Working notes: where the band gradient of a square CuO2 channel has to vanish

1. Setting, conventions and claim

I treat a flat CuO2 sheet as the two-dimensional channel of a model device. Copper sits on the corners of a square net of side a, oxygen on the midpoints of the edges. Two hard walls, parallel to the sheet, confine the electrons in z.

The Hamiltonian is H = p²/2m + V(r). I take V real, bounded and periodic in the plane, with the full symmetry of the square net. Spin is left out, so each orbital level counts once. A Bloch function is ψ(r) = exp(ik·r) u(r), where k = (kx, ky) lies in the plane and u has the period of the net. Reciprocal vectors are G = (2π/a)(n₁, n₂) with integer n₁ and n₂. The zone is the square |kx| ≤ π/a, |ky| ≤ π/a, and its symmetry points of interest are

X = (π/a, 0), M = (π/a, π/a).

At each k the hard walls and the periodic cell give discrete levels. I sort them upwards with their multiplicity, E₁(k) ≤ E₂(k) ≤ ..., and call band n non-degenerate at k₀ if Eₙ(k₀) differs from both neighbouring levels. The symbol ∇E means the two in-plane derivatives with respect to k.

A space-group operation S takes r to gr + b, where g is an orthogonal matrix acting in the plane and z is left alone. On functions, (Sψ)(r) = ψ(g⁻¹(r − b)). Let K be complex conjugation, which is time reversal for spinless electrons. On wave vectors I then need these matrices D:

S acts as D = g,
SK acts as D = −g.

The minus sign arises because K turns k into −k. For a given k₀ I collect all D with Dk₀ = k₀ + G for some reciprocal vector G. They form a finite group Γ(k₀), which is the little co-group extended by time reversal, in its action on k-vectors. This action is the vector representation meant below. An identity component of it is a non-zero vector that every D in Γ(k₀) leaves fixed.

Claim A. If band n is non-degenerate at k₀, then D∇E(k₀) = ∇E(k₀) for every D in Γ(k₀). If the vector representation has no identity component, ∇E(k₀) = 0.

Claim B. Let a zone face bisect the reciprocal vector G, with unit normal n = G/|G|. If the reflection D = 1 − 2nnᵀ is one of the symmetry matrices above, then n·∇E = 0 at every point of the face where the band is non-degenerate.

2. First derivation: the energy as a function of k

Step 1, symmetry of the levels. S commutes with H and turns a Bloch function at k into one at gk with the same energy. Since V is real, SK does the same from k to −gk. Both maps are invertible and keep linearly independent functions independent, so the sorted lists of levels at k and at Dk agree:

Eₙ(Dk) = Eₙ(k).

The wave vectors k and k + G impose the same Bloch condition, so also Eₙ(k + G) = Eₙ(k).

Step 2, existence of the gradient. The periodic part u is an eigenfunction of H(k) = (p + ħk)²/2m + V, which is a polynomial in k. By the Kato–Rellich theorem an isolated simple eigenvalue of such a family is analytic in k along any line, and in both components jointly. Hence ∇E(k₀) exists for a non-degenerate band.

Step 3, expansion. Take D in Γ(k₀), so that Dk₀ = k₀ + G, and a small q. Then

E(k₀ + Dq) = E(D(k₀ + q) − G) = E(k₀ + q).

The terms of first order in q give ∇E·(Dq) = ∇E·q for every q. Therefore Dᵀ∇E = ∇E, and multiplication by D, which is orthogonal, gives D∇E = ∇E.

Step 4, averaging. Let P be the mean of all matrices D in Γ(k₀). Step 3 gives P∇E = ∇E. Multiplying P by any D merely reorders the sum, so DP = P and P² = P. Thus P projects onto the fixed vectors, and its trace counts the independent identity components. If there are none, P = 0 and ∇E = 0. This is Claim A.

Now the two points. Let R be the quarter turn.

At M, R takes (π/a, π/a) to (−π/a, π/a), which differs from M by a reciprocal vector. So Γ(M) contains all eight matrices of the square: 1, R, R², R³ and four reflections. Their traces are 2, 0, −2, 0 and four zeros. The sum is zero, so P = 0.

At X, R takes (π/a, 0) to (0, π/a), which does not differ from X by a reciprocal vector. The diagonal reflections fail in the same way. There remain 1, R² and the reflections of kx and of ky, with traces 2, −2, 0, 0. Again P = 0.

The conjugated operations bring in the matrices −g, which are already in both lists. So ∇E vanishes at X and at M for every band that is non-degenerate there.

Step 5, the face. On the face k·n = |G|/2, and the reflection gives

Dk = k − 2(k·n)n = k − G.

So D belongs to Γ(k) at each point of the face. Step 3 then yields n·∇E = n·(D∇E) = −n·∇E, hence n·∇E = 0. This is Claim B. At a point of the face kx = π/a where Γ contains just 1 and this reflection, P = (1 + D)/2 keeps the ky component. Symmetry then sets the normal slope to zero and leaves the tangential slope free.

The reflection kx → −kx of the energy has two possible sources. One is a crystal mirror x → −x, the other a crystal mirror y → −y combined with K, because minus the matrix of the second is the matrix of the first.

3. Second derivation: the mean momentum of one state

Here I do not use the symmetry of E(k) or any average over a group. I look at a single wave function.

Step 1, slope as momentum. Normalise u to one over a cell and choose its phase so that it is differentiable in k near k₀. Differentiating E = ⟨u|H(k)|u⟩ gives three terms. The two with derivatives of u add up to E times the derivative of ⟨u|u⟩ = 1, which is zero. The third contains ∂H/∂k = ħ(p + ħk)/m. Since p acting on exp(ik·r)u equals exp(ik·r)(p + ħk)u,

∇E = (ħ/m) J, with J = ∫ ψ* p ψ d³r over one cell.

Here p stands for the two in-plane components. J is real because p + ħk is Hermitian on functions with the period of the net.

Step 2, an ordinary operation. Let S have gk₀ = k₀ + G. Then Sψ obeys the same Bloch condition as ψ and has the same energy. The level is non-degenerate, so Sψ = exp(iα)ψ with a real α, and both functions have the same J. But the chain rule gives

p(Sψ)(r) = g (pψ)(g⁻¹(r − b)).

The integrand ψ*pψ is periodic, so its integral over the transformed cell equals that over the original cell. The mean momentum of Sψ is therefore gJ, and J = gJ.

Step 3, a conjugated operation. Let SK have −gk₀ = k₀ + G. Again SKψ equals ψ up to a phase. From pψ* = −(pψ)* and the reality of J, the function ψ* has mean momentum −J. Then S turns this into −gJ, so J = −gJ.

Step 4, conclusion. In both cases J = DJ. If J were not zero, it would itself be an identity component of the vector representation. Where no such component exists, J = 0 and ∇E = 0.

At X and M the half turn alone suffices. It takes each point to its negative, which differs from it by a reciprocal vector, so J = −J. On a face with the reflection of Claim B, the reflected state has wave vector k − G and is the same state up to a phase. Its normal momentum has the opposite sign, so n·J = 0.

A truncated two-wave model shows the cancellation. Measure energies in units of ħ²/2m, set g₀ = π/a and kx = g₀ + q, and keep the waves with wave numbers q + g₀ and q − g₀, coupled by U > 0. With S₀ = √(4g₀²q² + U²) the lower level and the weights of the two waves are

E = g₀² + q² − S₀,
P₊ = (1 − 2g₀q/S₀)/2, P₋ = (1 + 2g₀q/S₀)/2.

The mean wave number is (q + g₀)P₊ + (q − g₀)P₋ = q − 2g₀²q/S₀, which is half of dE/dq, as Step 1 demands in these units. On the face q = 0 the weights are equal, and the two opposite momenta cancel.

4. The result in a three-orbital model

I now take one d orbital of x² − y² type per copper and one p orbital per oxygen, pointing along its bond, as an orthonormal basis. The d level is the zero of energy and the p level lies at −Δ. The hop between d and its right-hand p neighbour is t, to the left −t, upwards −t and downwards t. Neighbouring p orbitals are coupled by s times the sign of the product of the two displacement components.

With Bloch phases taken at the atomic positions, and a common phase removed from the p orbitals, the matrix in the order d, px, py has the entries

H₁₁ = 0, H₂₂ = H₃₃ = −Δ,
H₁₂ = 2tξ, H₁₃ = −2tζ, H₂₃ = −4sξζ,

where ξ = sin(kx a/2) and ζ = sin(ky a/2). With λ = E + Δ its characteristic equation is

F = Eλ² − 4t²λ(ξ² + ζ²) − 16s²Eξ²ζ² − 32t²sξ²ζ² = 0.

Let F′ = λ² + 2Eλ − 4t²(ξ² + ζ²) − 16s²ξ²ζ² be the derivative of F with respect to E. It is non-zero at a simple root. Implicit differentiation gives

α = ∂E/∂(ξ²) = [4t²λ + ζ²(16s²E + 32t²s)]/F′,
β = ∂E/∂(ζ²) = [4t²λ + ξ²(16s²E + 32t²s)]/F′,
∂E/∂kx = (a/2) α sin(kx a), ∂E/∂ky = (a/2) β sin(ky a).

On the face kx = π/a the first slope is zero for every ky. At X and M both slopes are zero. The explicit model thus reproduces both claims.

For numbers I assume a = 0.4 nm, Δ = 3 eV, t = 1 eV and s = 0.5 eV. These are parameters of the model. The top band has

E(X) = −Δ/2 + √(Δ²/4 + 4t²) = 1.00 eV,
E(M) = −(Δ − 4s)/2 + √((Δ − 4s)²/4 + 8t²) = 2.37 eV,

and it is non-degenerate at both points.

With the linear terms gone, the expansion starts at second order. Near X, with q measured from X, ξ² = 1 − (aqx/2)² and ζ² = (aqy/2)² to this order, so

E = E(X) − α(aqx/2)² + β(aqy/2)².

Here α = 0.800 eV and β = 1.80 eV at X. Comparison with ħ²q²/2m* gives the masses −2ħ²/(αa²) = −1.19 electron masses along kx and 2ħ²/(βa²) = 0.529 electron masses along ky. Their signs differ, so X is a saddle point of this band. At M both coefficients equal 1.11 eV and both squares enter with a minus sign. M is a local maximum, with the mass −0.859 electron masses in each direction.

Halfway between X and M, at k = (π/a, π/(2a)), the top level is 1.77 eV. The velocity ∇E/ħ has no x component there, while its y component is aβ/(2ħ) = 4.06 × 10⁵ m/s. The face fixes the normal slope and leaves the tangential one.

As a control I remove the mirrors x → −x and y → −y. I add a hop −η between copper atoms displaced by ±(a, a), with none along the other diagonal. This changes H₁₁ to −2η cos((kx + ky)a). At kx = π/a the derivative of ξ is zero, so H₁₁ alone contributes to the derivative of the matrix with respect to kx. The argument of Step 1 in section 3, applied to this matrix, gives

∂E/∂kx = −2ηa w sin(ky a),

where w is the weight of the d orbital in the state. At the halfway point H₁₁ is still zero. Treating H₁₁ as a variable and differentiating the characteristic equation gives w = (λ² − 16s²ξ²ζ²)/F′ = 0.657. With an assumed η = 0.1 eV the normal velocity is −7.98 × 10⁴ m/s. So the normal slope on the face does not vanish once the reflection is lost. At X and M the factor sin(ky a) is zero, in accord with Claim A, because the half turn survives.

The plot below shows the normal slope of the top band, (1/a) ∂E/∂kx, along lines of fixed ky that cross the face kx = π/a, with Δ = 3 eV, t = 1 eV and s = 0.5 eV. Without the extra hop all three curves pass through zero at the face. With η = 0.1 eV the curve for ky = π/(2a) is already below zero there.

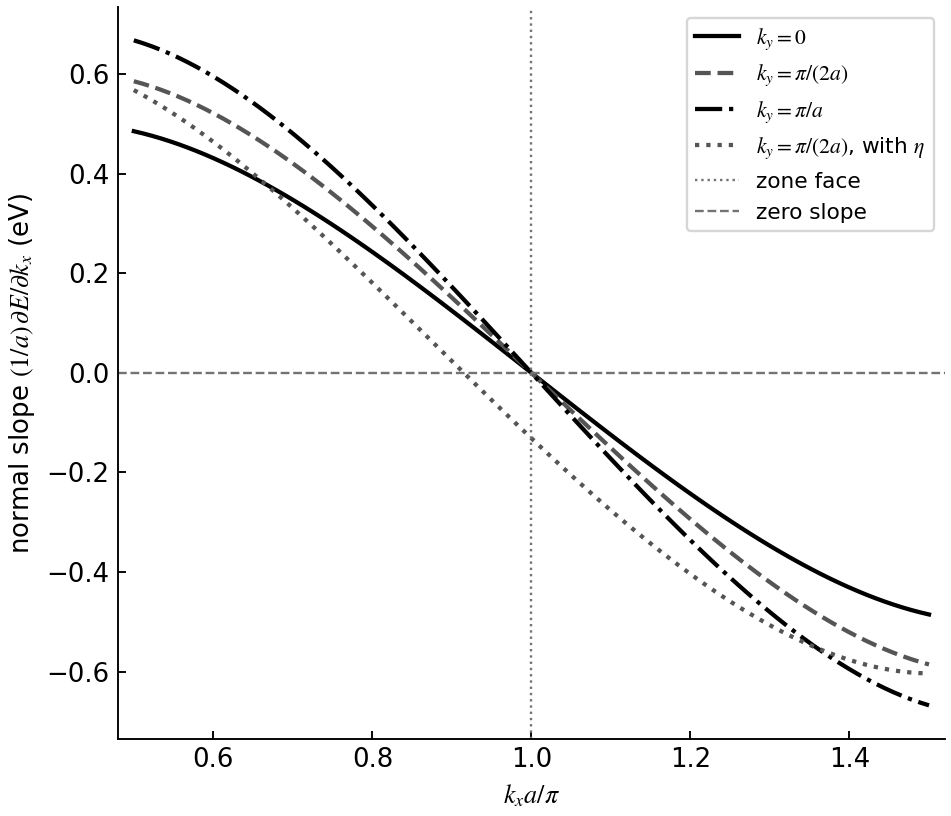

5. What each route assumes

Both routes need a band that is non-degenerate at the point in question, and both need the operations in Γ(k₀) to be symmetries.

The first route assumes that the sorted energies obey E(Dk) = E(k) and E(k + G) = E(k), and that E is differentiable at k₀. Once these three properties are granted, Steps 3 to 5 make no use of the form of H. They therefore hold for the three-orbital matrix as they stand. Non-degeneracy enters through differentiability. The sorted levels −|q| and |q| of a crossing show the need for it: both are even in q, yet neither has a derivative at q = 0.

The second route assumes H = p²/2m + V with a V that commutes with position, because this makes ∂H/∂k the momentum operator up to a factor. It also assumes that u can be differentiated with respect to k. Non-degeneracy enters a second time, through the phase: the transformed state has to be the original one. In a degenerate level, Sψ may be an independent partner of ψ, and then the relation between their momenta does not force either to vanish.

Time reversal is needed in both routes just for those matrices D that no spatial operation supplies. For the square CuO2 net the half turn and the mirrors already supply all that X, M and the faces require. If K is the sole symmetry besides the translations, D = −1 still belongs to Γ(X) and Γ(M), and the gradient vanishes at both points. The normal slope along the rest of the face is then no longer fixed by these arguments.